# Retune k, retune ξ, or leave both?

**Question:** My atom-probe reconstruction may have two wrong parameters. How do I use this map to decide which one to change?

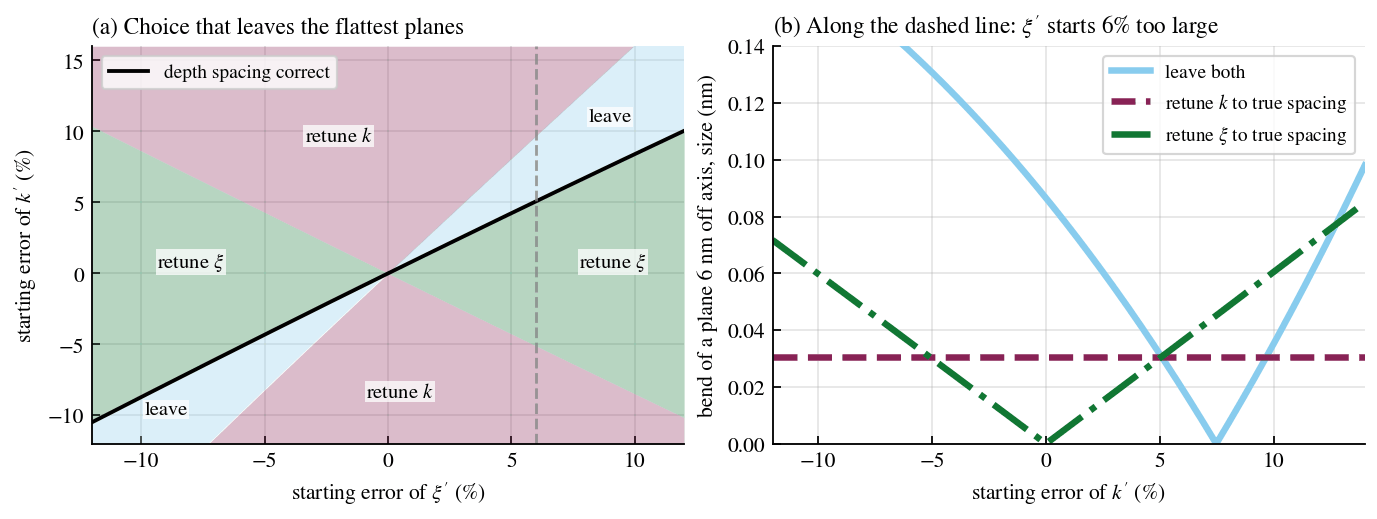

**Reply:** Start with how well you know each parameter. The field factor $k$ turns voltage into tip radius, and the compression factor $\xi$ turns detector position into launch angle. Primes mark your trial values. The curves come from a model of a spherical-cap aluminium tip of 40 nm radius, with everything else known correctly.

Say $\xi'$ could be off by up to 6%, you don't know which way. Judge each retuning by its worst case. The grey dashed line in (a) takes $\xi'$ as 6% too large, and (b) shows the bend left in a flat crystal plane along it. For 6% too small, the map gives nearly the same limits for $k'$, with signs swapped.

**Retune $\xi$** if $k'$ is good to about ±3%. Over that range in (b), follow the green curve: its worst value is about 0.02 nm, still below the dark red line. What bends the planes now is the error you kept, the one in $k'$.

**Retune $k$** if $k'$ could be off by 10% either way. The dark red line is flat because retuning erases the starting value of $k'$; only the $\xi'$ error survives. At the ends of this range, green is about twice as high as dark red.

**Leave both** if flatness is all you need and your planes already come out flat. In the pale blue wedge of (a), the two errors bend the planes in opposite directions and largely cancel.

That cancellation has a price, which you can read from (b). The depth spacing is correct where all three curves meet, near a $k'$ error of 5%. At fixed $\xi'$, the spacing grows nearly as $k'^2$, so its percentage error is roughly twice your horizontal distance from that meeting point. Go from there to where the light blue curve touches zero, and double the step: these perfectly flat planes are about 5% too far apart.

So if you need the right spacing as well, choose between the two retunings, and keep the parameter you trust more.